# Far placement error from heat in a thick substrate: margin comments

> **Line 1.** *Heat $E$ lies near the free surface of an elastic half-space. At a distance $r$ much larger than the heated zone, surface points move outward by*
> $$u_\infty=\frac{(1+\nu)\,\alpha E}{\pi\rho c\,r^2}.$$

**What is assumed.** The body fills $z\ge 0$, with $z$ pointing into it, and its surface $z=0$ carries no traction. It is homogeneous, isotropic and linearly elastic, with shear modulus $\mu>0$ and Poisson ratio $0\le\nu<1/2$. The linear expansion coefficient $\alpha$, the density $\rho$ and the specific heat $c$ are constants. Inertia is left out, so the stresses balance at each instant. Strain does not feed back on temperature.

**What $E$ means.** Let $T(\mathbf x)$ be the temperature rise above the uniform initial state, in which the body is free of stress. It is smooth up to the surface and falls off faster than any power of distance. $E$ is the heat present in the body at the instant considered:
$$\rho c\int_{z>0}T\,dV=E,\qquad Q\equiv\int_{z>0}T\,dV=\frac{E}{\rho c}.$$
Beam energy that leaves with backscattered electrons is not part of $E$.

> **Line 2.** *Solve the thermoelastic equations.*

**Which equations.** Tension counts as positive. Free expansion produces the strain $\alpha T\delta_{ij}$, and only the remainder of the strain $\varepsilon_{ij}$ causes stress:
$$\sigma_{ij}=2\mu\varepsilon_{ij}+\lambda\delta_{ij}\varepsilon_{kk}-(3\lambda+2\mu)\alpha T\delta_{ij},\qquad \lambda=\frac{2\mu\nu}{1-2\nu}.$$
Setting $\partial_j\sigma_{ij}=0$ gives
$$\mu\nabla^2\mathbf u+(\lambda+\mu)\nabla(\nabla\!\cdot\mathbf u)=(3\lambda+2\mu)\alpha\nabla T.$$

**A first solution, without regard to the surface.** Try $\mathbf u=\nabla\phi$. Both terms on the left then contain $\nabla(\nabla^2\phi)$, and the equation becomes $(\lambda+2\mu)\nabla(\nabla^2\phi)=(3\lambda+2\mu)\alpha\nabla T$. It holds if
$$\nabla^2\phi=mT,\qquad m=\frac{3\lambda+2\mu}{\lambda+2\mu}\,\alpha=\frac{1+\nu}{1-\nu}\,\alpha.$$
The last form follows from $3\lambda+2\mu=2\mu(1+\nu)/(1-2\nu)$ and $\lambda+2\mu=2\mu(1-\nu)/(1-2\nu)$.

> **Line 3.** *Add the mirror image of the heat.*

**Why a mirror image helps.** The Poisson equation leaves a choice of $\phi$. Continue $T$ evenly into $z<0$ and take the potential of the heat and its image together:
$$\phi(\mathbf x)=-\frac{m}{4\pi}\int_{z'>0}T(\mathbf x')\left(\frac1{R_-}+\frac1{R_+}\right)dV'.$$
Here $R_-$ is the distance from $\mathbf x$ to $\mathbf x'=(x',y',z')$, and $R_+$ is the distance to the image point $(x',y',-z')$. This $\phi$ is even in $z$, so $\partial_z\phi=0$ on the surface. Differentiation along the surface preserves that zero, and the shear tractions vanish:
$$\sigma_{xz}=2\mu\,\partial_x\partial_z\phi=0,\qquad \sigma_{yz}=2\mu\,\partial_y\partial_z\phi=0\qquad(z=0).$$

**What the image does not remove.** A normal traction remains. With $(3\lambda+2\mu)\alpha=(\lambda+2\mu)m$ and $\nabla^2\phi=mT$,
$$\sigma_{zz}=2\mu\,\partial_z^2\phi+\lambda mT-(\lambda+2\mu)mT=2\mu(\partial_z^2\phi-\nabla^2\phi)=-2\mu\nabla_\parallel^2\phi,$$
where $\nabla_\parallel=(\partial_x,\partial_y)$. A second displacement field must cancel this traction without bringing in shear.

> **Line 4.** *Release the surface.*

**A field with no surface shear.** Let $\psi$ be harmonic in $z>0$, and define
$$\mathbf w_\parallel=(1-2\nu)\nabla_\parallel\psi+z\nabla_\parallel\partial_z\psi,\qquad w_z=-2(1-\nu)\partial_z\psi+z\,\partial_z^2\psi.$$
This field satisfies the elastic equations without heat. Since $\nabla_\parallel^2\psi=-\partial_z^2\psi$, its divergence is
$$\nabla\!\cdot\mathbf w=\left[-(1-2\nu)\partial_z^2\psi-z\,\partial_z^3\psi\right]+\left[-2(1-\nu)\partial_z^2\psi+\partial_z^2\psi+z\,\partial_z^3\psi\right]=-2(1-2\nu)\partial_z^2\psi.$$
The first bracket comes from the in-plane components, the second from $\partial_zw_z$.

The Laplacian acts on the factors $z$ alone, since $\psi$ and its derivatives are harmonic, and gives $\nabla^2\mathbf w=2\nabla\partial_z^2\psi$. With $(\lambda+\mu)/\mu=1/(1-2\nu)$,
$$\nabla^2\mathbf w+\frac{1}{1-2\nu}\nabla(\nabla\!\cdot\mathbf w)=2\nabla\partial_z^2\psi-2\nabla\partial_z^2\psi=0.$$

**Its tractions.** The shear stress is
$$\sigma_{xz}=\mu(\partial_zw_x+\partial_xw_z)=\mu\left[(1-2\nu)+1-2(1-\nu)\right]\partial_x\partial_z\psi+2\mu z\,\partial_x\partial_z^2\psi.$$
The square bracket is zero and the last term vanishes at $z=0$. The same holds for $\sigma_{yz}$. The normal stress on the surface is
$$\sigma_{zz}=\lambda\nabla\!\cdot\mathbf w+2\mu\,\partial_zw_z=-4\mu\nu\,\partial_z^2\psi-2\mu(1-2\nu)\partial_z^2\psi=-2\mu\,\partial_z^2\psi=2\mu\nabla_\parallel^2\psi.$$

**Which $\psi$ to take.** The total normal traction is $2\mu\nabla_\parallel^2(\psi-\phi)$. It vanishes if $\psi=\phi$ on the surface. There $R_-=R_+$, so the required function is
$$\psi(\mathbf x)=-\frac{m}{2\pi}\int_{z'>0}\frac{T(\mathbf x')}{R_+}\,dV'.$$
Its sources are the image points, which lie outside the body. It is therefore harmonic inside, as the construction demands.

**Why no other solution competes.** The field $\nabla\phi+\mathbf w$ falls off as the inverse square of distance, and its stress as the inverse cube. Suppose a second solution falls off in the same way. The difference of the two has no heat and no surface traction. Twice its strain energy equals the work of its tractions on a large hemisphere. The area grows as the square of the radius while the product of displacement and stress falls as the inverse fifth power, so this work tends to zero. The strain energy density is positive for the stated $\mu$ and $\nu$, so the strain of the difference vanishes. What remains is a rigid motion, and the decay at infinity makes it zero.

> **Line 5.** *Read off the surface displacement.*

**The two parts add.** At $z=0$ the first field gives $\nabla_\parallel\phi$. The second gives $(1-2\nu)\nabla_\parallel\psi=(1-2\nu)\nabla_\parallel\phi$. Hence
$$\mathbf u_\parallel=2(1-\nu)\nabla_\parallel\phi\qquad(z=0).$$
On the surface both distances equal $R=|\mathbf x-\mathbf x'|$, and $\nabla_\parallel(-1/R)=(\mathbf x-\mathbf x')_\parallel/R^3$. Inserting $\phi$ and $m$ gives
$$\boxed{\;\mathbf u_\parallel(\mathbf x)=\frac{(1+\nu)\alpha}{\pi}\int_{z'>0}T(\mathbf x')\,\frac{(\mathbf x-\mathbf x')_\parallel}{R^3}\,dV'\;}$$
This holds at every distance, for any temperature field that meets the premises. It contains the temperature at the present instant and no record of how the heat arrived.

**Where the factor against an unbounded body comes from.** In an unbounded body, heat $E$ concentrated at a point produces the radial displacement $mQ/(4\pi r^2)$. For heat at the surface of the half-space, the image doubles the source and the release multiplies the result by $2(1-\nu)$. The product $4(1-\nu)$ cancels the denominator of $m$:
$$4(1-\nu)\,\frac{mQ}{4\pi r^2}=\frac{(1+\nu)\alpha Q}{\pi r^2}.$$

> **Line 6.** *Let $r$ be much larger than the heated zone.*

**The limit, with a bound.** Place the origin on the surface. Let $T\ge0$, and let all the heat lie within a distance $a<r$ of the origin. The vector field $\mathbf R/R^3$ changes at a rate of at most $2/R^3$ per unit length, since its gradient has the principal values $1/R^3$, $1/R^3$ and $-2/R^3$. On the straight path from the origin to $\mathbf x'$, the distance to the observation point is at least $r-a$. Replacing $\mathbf x'$ by the origin in the kernel thus changes it by at most $2a/(r-a)^3$. After integration with the weight $T$,
$$\frac{|\mathbf u_\parallel-u_\infty\hat{\mathbf r}|}{u_\infty}\le\frac{2a/r}{(1-a/r)^3},\qquad u_\infty=\frac{(1+\nu)\alpha Q}{\pi r^2}=\frac{(1+\nu)\alpha E}{\pi\rho c\,r^2}.$$
The right side of the bound tends to zero as $a/r\to0$. This proves Line 1.

**From where to measure $r$.** Put the observation point at $(r,0,0)$ and expand the kernel in the source coordinates. With angle brackets for averages weighted by $T$,
$$\frac{u_x}{u_\infty}=1+\frac{2\langle x'\rangle}{r}+\frac{3}{2r^2}\left(2\langle x'^2\rangle-\langle y'^2\rangle-\langle z'^2\rangle\right)+O\!\left(\frac{a^3}{r^3}\right).$$
If $r$ is measured from the lateral centroid of the heat, the first-order term disappears. The mean depth $\langle z'\rangle$ does not occur, because the kernel is even in $z'$ for a point on the surface. The depth enters first through its mean square.

> **Line 7.** *Diffusion inside the heated zone does not change the result.*

**Conservation is half of the reason.** Assume now that no heat crosses the surface, that the beam is off, and that the thermal conductivity $k$ is constant. Then $E$ is conserved, and so is the leading term $u_\infty$. A stronger statement follows from the potential.

**A local law for the change.** With $D=k/(\rho c)$, the temperature obeys $\partial_tT=D\nabla^2T$. An insulated surface has $\partial_zT=0$, so the even continuation has no kink there and obeys the same equation in all space. Differentiating $\nabla^2\phi=mT$ in time gives
$$\nabla^2(\partial_t\phi)=m\,\partial_tT=mD\,\nabla^2T.$$
The difference $\partial_t\phi-mDT$ is harmonic in all space and vanishes at infinity, so by Liouville's theorem it is zero. Inserting $\partial_t\phi=mDT$ into the surface displacement gives
$$\frac{\partial\mathbf u_\parallel}{\partial t}=2(1-\nu)mD\,\nabla_\parallel T=2(1+\nu)\alpha D\,\nabla_\parallel T\qquad(z=0).$$
The in-plane displacement of a surface point responds to diffusion through the in-plane temperature gradient at that very point. Rearrangement of heat elsewhere leaves this displacement unchanged as long as this gradient is zero.

**A closed form for a spreading zone.** Let the heat have the Gaussian profile
$$T=\frac{2Q}{\pi^{3/2}\ell^3}\,e^{-(x^2+y^2+z^2)/\ell^2}\qquad(z\ge0).$$
The factor 2 makes the integral over the half-space equal to $Q$. Diffusion for a time $t$ preserves the form and replaces $\ell^2$ by $\ell^2+4Dt$. The profile and its image together have spherical symmetry and contain $2Q$. Gauss's theorem for $\nabla^2\phi=mT$ on a sphere of radius $r$ reads
$$4\pi r^2\,\partial_r\phi=2mQ\,F(r/\ell),$$
$$F(s)=\frac{4}{\sqrt\pi}\int_0^s q^2e^{-q^2}dq=\operatorname{erf}(s)-\frac{2s}{\sqrt\pi}\,e^{-s^2}.$$
Multiplication of $\partial_r\phi$ by $2(1-\nu)$ yields
$$u(r)=u_\infty\,F(r/\ell).$$
$F$ is the fraction of the heat that lies within the distance $r$ of the centre. It tends to 1 for $r\gg\ell$ and decreases as $\ell$ grows, because heat that has passed beyond $r$ no longer pushes the point outward.

> **Line 8.** *The displacement is a placement error.*

**Which sign the error has.** Suppose the beam writes a feature at the intended radius $r$ while the substrate is warm. It strikes the material point whose cold radius $r_0$ satisfies $r_0+u(r_0)=r$. After the heat has left, the body returns to its initial shape, and the feature sits at
$$r_0=r-u(r_0)\approx r-u(r).$$
The error therefore points inward, toward the heated field, although the material moved outward. Where $u\propto1/r^2$, the last replacement alters $u$ by the relative amount $2u/r$ to first order.

> **Line 9.** *Example: 1 J in a local field on a fused silica mask, seen 3 mm away.*

**The model.** A half-space stands for the mask. Its constants are assumed: $\alpha=$ 5 × 10⁻⁷ per kelvin, $\nu=$ 0.2, $\rho=$ 2200 kg/m³, $c=$ 750 J/(kg K) and $k=$ 1.4 W/(m K). All of the 1 J is taken to be present as heat when the distant feature is written. Its profile is the Gaussian above, with an assumed length $\ell=$ 1.2 mm.

**The far formula.** The heat content corresponds to $Q=E/(\rho c)=$ 606 K mm³, and
$$u_\infty=\frac{(1+\nu)\alpha Q}{\pi r^2}$$
gives 12.9 nm.

**The finite zone and its diffusion.** Here $r/\ell=$ 2.50 and $F=$ 0.9941, so the displacement is 12.8 nm. The peak temperature rise, $2Q/(\pi^{3/2}\ell^3)$, is 126 K. If the feature is written 1 s later, with the beam off in between, $\ell$ has grown to 2.20 mm. Then $F=$ 0.707, and the displacement has fallen to 9.09 nm, since part of the heat has passed the observation radius.

Near the heated zone the displacement stays well below the far formula, and after diffusion it joins the inverse-square line only at a larger distance. The curves show $u_\infty$ and $u_\infty F(r/\ell)$ against $r$ on logarithmic axes, the latter at the earlier instant, with $\ell=$ 1.2 mm, and 1 s later. The heat is 1 J throughout, and the material constants are those of the model.

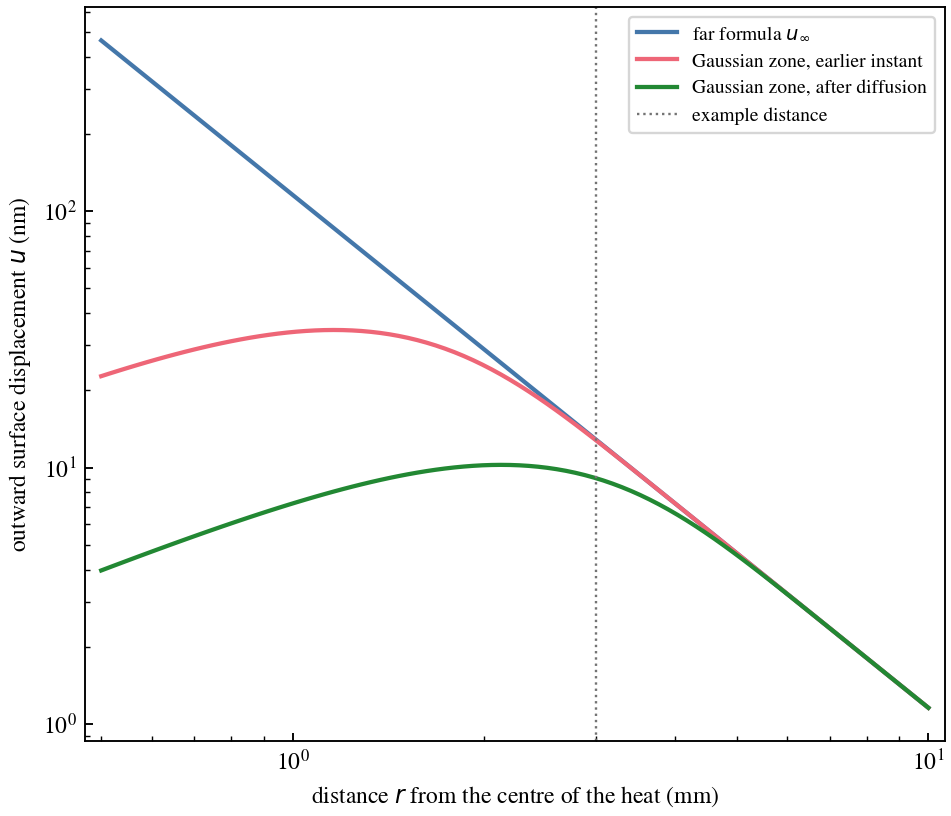

**The placement error.** A feature written at the earlier instant ends up 12.8 nm too close to the heated field once the model mask has cooled. The relative correction $2u_\infty/r$ from the sign argument is 8.6 × 10⁻⁶.